## Potential drop across a depleted macaroni channel

In a macaroni channel the semiconductor of a gate-all-around cell is a shell $a<r<R$ of thickness $t=R-a$ around an insulating core. Trapped charge in the shell produces a potential difference $\Delta\psi=\psi(R)-\psi(a)$ between its two surfaces. A difference involves two potentials, so the smallest model that can describe it has two sites. We solve that model and show that it gives the same $\Delta\psi$ as Poisson's equation.

### Premises

The cell is long and axially symmetric, so the potential $\psi$ is a function of $r$. Charges, capacitances and energies are taken per unit length. The shell has absolute permittivity $\varepsilon_s$ and is fully depleted: mobile carriers are left out of the charge balance, and acceptor-like traps of uniform density $N$ are all occupied. The charge density is $-qN$, with $q>0$ the elementary charge.

The core and the interfaces carry no charge. By Gauss's law the field in the core then vanishes, whatever its permittivity. The gate stack is one uncharged dielectric of permittivity $\varepsilon_g$ between $R$ and the gate radius $R_g$, with capacitance

$$C_g=\frac{2\pi\varepsilon_g}{\ln(R_g/R)} .$$

The gate voltage $V$ is measured from flat band, so that $\psi=V$ throughout when $N=0$. With $\psi_a=\psi(a)$ and $\psi_R=\psi(R)$, Poisson's equation and the continuity of the displacement at the two surfaces read

$$\frac{1}{r}\,(r\psi')'=\frac{qN}{\varepsilon_s},\qquad \psi'(a)=0,\qquad 2\pi R\,\varepsilon_s\psi'(R)=C_g(V-\psi_R). \tag{1}$$

These are the conditions for a minimum of

$$W[\psi]=\int_a^R\left[\frac{\varepsilon_s}{2}\psi'^2+qN\psi\right]2\pi r\,dr+\frac{C_g}{2}(V-\psi_R)^2 . \tag{2}$$

When $\psi$ is varied and the first term is integrated by parts, the volume term gives the differential equation and the end terms give the two boundary conditions.

### The two-site model

Place one site on each surface of the shell, with $a>0$, and interpolate between them with a solution of Laplace's equation:

$$\psi_{\rm m}(r)=\psi_a\,u(r)+\psi_R\,[1-u(r)],\qquad u(r)=\frac{\ln(R/r)}{\Lambda},\qquad \Lambda=\ln\frac{R}{a}.$$

The basis function $u$ equals 1 at $r=a$ and 0 at $r=R$. Inserting $\psi_{\rm m}$ in Eq. (2) gives

$$W=\frac{C_s}{2}(\psi_R-\psi_a)^2+\frac{C_g}{2}(V-\psi_R)^2+Q_a\psi_a+(Q-Q_a)\psi_R ,$$

where $Q=\pi qN(R^2-a^2)$ is the magnitude of the whole trapped charge and

$$C_s=2\pi\varepsilon_s\int_a^R u'^2\,r\,dr=\frac{2\pi\varepsilon_s}{\Lambda},$$

$$Q_a=2\pi qN\int_a^R u\,r\,dr=\pi qN\left[\frac{R^2-a^2}{2\Lambda}-a^2\right].$$

The last integral follows from the antiderivative $\tfrac12r^2\ln(R/r)+\tfrac14r^2$ of $r\ln(R/r)$. The model is thus a circuit. The inner site carries the charge $-Q_a$ and the outer site the remainder. The coaxial capacitance $C_s$ joins the two sites, and $C_g$ joins the outer site to the gate.

Minimising $W$ with respect to the two site potentials gives

$$\begin{pmatrix}C_s&-C_s\\-C_s&C_s+C_g\end{pmatrix}\begin{pmatrix}\psi_a\\ \psi_R\end{pmatrix}=\begin{pmatrix}-Q_a\\ C_gV-(Q-Q_a)\end{pmatrix}.$$

The first row yields the drop across the shell,

$$\boxed{\;\Delta\psi=\frac{Q_a}{C_s}=\frac{qN}{2\varepsilon_s}\left[\frac{R^2-a^2}{2}-a^2\ln\frac{R}{a}\right]\;} \tag{3}$$

and the sum of the rows yields the drop across the gate stack,

$$V-\psi_R=\frac{Q}{C_g}=\frac{qN}{2\varepsilon_g}(R^2-a^2)\ln\frac{R_g}{R}. \tag{4}$$

Since $u>0$ inside the shell, $Q_a$ is positive and the outer surface lies at the higher potential. Equation (3) contains neither $V$ nor $C_g$: as long as the depletion premise holds, the gate moves both site potentials by the same amount.

### Comparison with the continuum solution

Integrating Eq. (1) outward from $\psi'(a)=0$ gives

$$\psi'(r)=\frac{qN}{2\varepsilon_s}\left(r-\frac{a^2}{r}\right),\qquad \psi(r)-\psi_a=\frac{qN}{2\varepsilon_s}\left[\frac{r^2-a^2}{2}-a^2\ln\frac{r}{a}\right]. \tag{5}$$

At $r=R$ the second expression is Eq. (3). The first gives $2\pi R\,\varepsilon_s\psi'(R)=Q$, which turns the outer boundary condition into Eq. (4). Both site potentials of the model are therefore exact.

The reason is that $ru'=-1/\Lambda$ is constant. Let the density have any radial profile $N(r)$, multiply Poisson's equation by $2\pi\varepsilon_s r\,u$, and integrate by parts:

$$2\pi q\int_a^R N u\,r\,dr=2\pi\varepsilon_s\Big[u\,r\psi'\Big]_a^R+\frac{2\pi\varepsilon_s}{\Lambda}\int_a^R\psi'\,dr=C_s\,\Delta\psi .$$

The boundary term vanishes because $u(R)=0$ and $\psi'(a)=0$. The relation $\Delta\psi=Q_a/C_s$ thus holds for any radial profile, provided that the charge at radius $r$ is assigned to the inner site with weight $u(r)$.

Between the sites the two potentials differ. For uniform $N$, subtracting Eq. (5) from the interpolation leaves

$$\psi_{\rm m}(r)-\psi(r)=\frac{qN}{4\varepsilon_s}\left[R^2-r^2-(R^2-a^2)\,u(r)\right], \tag{6}$$

which vanishes at both surfaces.

### Thin shell and solid channel

The share of the charge on the inner site is

$$\frac{Q_a}{Q}=\frac{1}{2\Lambda}-\frac{a^2}{R^2-a^2}.$$

For $t\ll R$ it tends to $1/2$, while $Q\simeq2\pi Rt\,qN$ and $C_s\simeq2\pi R\,\varepsilon_s/t$. Half the charge acts across a parallel-plate capacitor, and the drop is that of a planar film, $qNt^2/2\varepsilon_s$. Expanding Eq. (3) with $a=R-t$ gives the curvature correction:

$$\Delta\psi=\frac{qNt^2}{2\varepsilon_s}\left[1-\frac{t}{3R}+O\!\left(\frac{t^2}{R^2}\right)\right].$$

For $a\to0$ both $Q_a$ and $C_s$ vanish as $1/\Lambda$. Their ratio stays finite and gives the drop from the surface to the axis of a solid channel,

$$\Delta\psi_{\rm solid}=\frac{qNR^2}{4\varepsilon_s}.$$

The two limits also supply bounds. The gradient in Eq. (5) equals $(qN/2\varepsilon_s)(r-a)(1+a/r)$, and the last factor lies between 1 and 2. Integration over the shell gives

$$\frac{qNt^2}{4\varepsilon_s}\le\Delta\psi\le\frac{qNt^2}{2\varepsilon_s}.$$

### The benefit of a thin shell

At fixed outer radius, Eq. (3) gives

$$\frac{d\,\Delta\psi}{dt}=\frac{qN}{\varepsilon_s}\,a\ln\frac{R}{a}>0\qquad(0<a<R),$$

so every enlargement of the core lowers the drop. Define the threshold as the gate voltage at which $\psi_R$ reaches a fixed value, independent of $N$ and $t$, at which the depletion premise holds. By Eq. (4) the traps raise this threshold by $\Delta V_T=Q/C_g$. Relative to a solid channel with the same $R$, $N$ and gate stack, and with $s=a/R$,

$$\frac{\Delta\psi}{\Delta\psi_{\rm solid}}=1-s^2+2s^2\ln s,\qquad \frac{\Delta V_T}{\Delta V_{T,\rm solid}}=1-s^2 . \tag{7}$$

For a thin shell these ratios tend to $2(t/R)^2$ and $2t/R$. The threshold shift falls linearly with $t$ because the shell holds less charge. The internal drop falls quadratically because that charge also acts over a shorter distance.

### Numbers for a model shell

We represent a large-grain laser-crystallised shell by spreading its traps uniformly at a density of 2.0 × 10¹⁷ cm⁻³. The assumed parameters of the model are an outer radius of 40 nm, a gate stack 15 nm thick, and relative permittivities of 12 for the shell and 4 for the stack. The results below belong to this model.

For a shell 10 nm thick, $Q$ is 7.05 × 10⁻¹¹ C/m, of which a fraction 0.452 sits on the inner site. Hence $Q_a$ is 3.19 × 10⁻¹¹ C/m. With a shell capacitance of 2.32 × 10⁻⁹ F/m, the drop is 13.7 mV. Halfway through the shell the interpolated potential exceeds the continuum one by 3.78 mV, according to Eq. (6).

The table compares the two-site result with a numerical integral of the gradient in Eq. (5) and with the planar formula. Its last row is the limit $a\to0$.

| $t$ (nm) | Two sites, $Q_a/C_s$ (mV) | Continuum (mV) | $qNt^2/2\varepsilon_s$ (mV) | $\Delta V_T$ (mV) |
|---|---|---|---|---|
| 5 | 3.61 | 3.61 | 3.77 | 54.0 |
| 10 | 13.74 | 13.74 | 15.08 | 100.8 |
| 20 | 48.67 | 48.67 | 60.32 | 172.9 |
| 30 | 92.19 | 92.19 | 135.71 | 216.1 |
| 40 (solid) | 120.63 | 120.63 | 241.27 | 230.5 |

In agreement with Eq. (7), the 10 nm shell retains 11.4 % of the solid channel's internal drop and 43.8 % of its threshold shift. Because $\Delta V_T$ is proportional to $N$, the sensitivity of the threshold to a change in the uniform trap density is reduced by the same factor as the shift itself.

Consider a dilute, nondegenerate electron population in equilibrium in the channel, and treat it classically, without quantum confinement. Its density is then proportional to $\exp(q\psi/k_BT)$, so the ratio of outer to inner density is $\exp(q\Delta\psi/k_BT)$. At 300 K this ratio is 106 for the solid channel and 1.70 for the 10 nm shell. Setting Eq. (3) equal to $k_BT/q$, which is 25.9 mV, gives a thickness of 14.0 nm. Since $\Delta\psi$ increases with $t$, this classical density varies by less than a factor $e$ across any thinner shell of this model.

The drop follows the planar formula while the shell is thin, then falls below it and meets the lower bound at 121 mV as the core closes. The curves show Eq. (3) and its two bounds against $t$ for $R$ = 40 nm, $N$ = 2.0 × 10¹⁷ cm⁻³ and a relative permittivity of 12 in the shell. The horizontal line marks $k_BT/q$ at 300 K, which the exact drop crosses at $t$ = 14.0 nm.

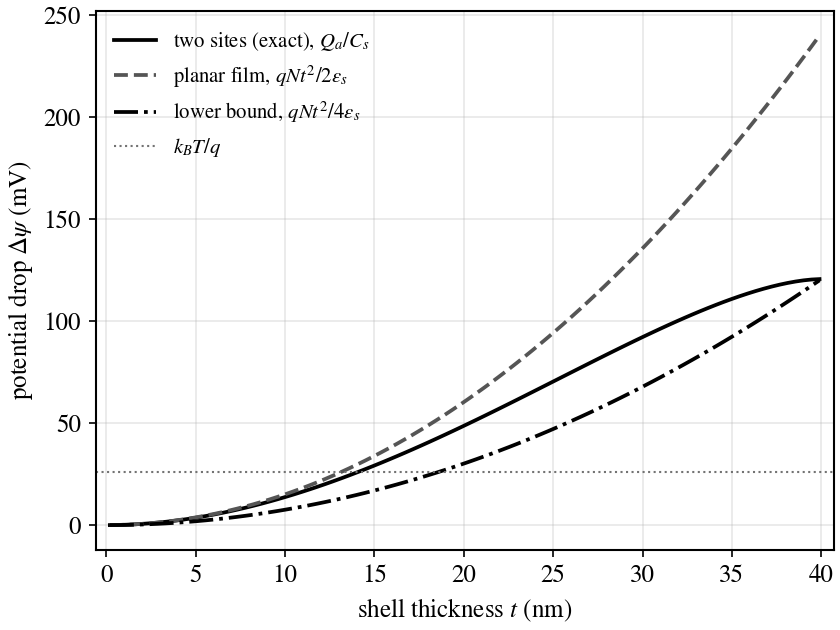

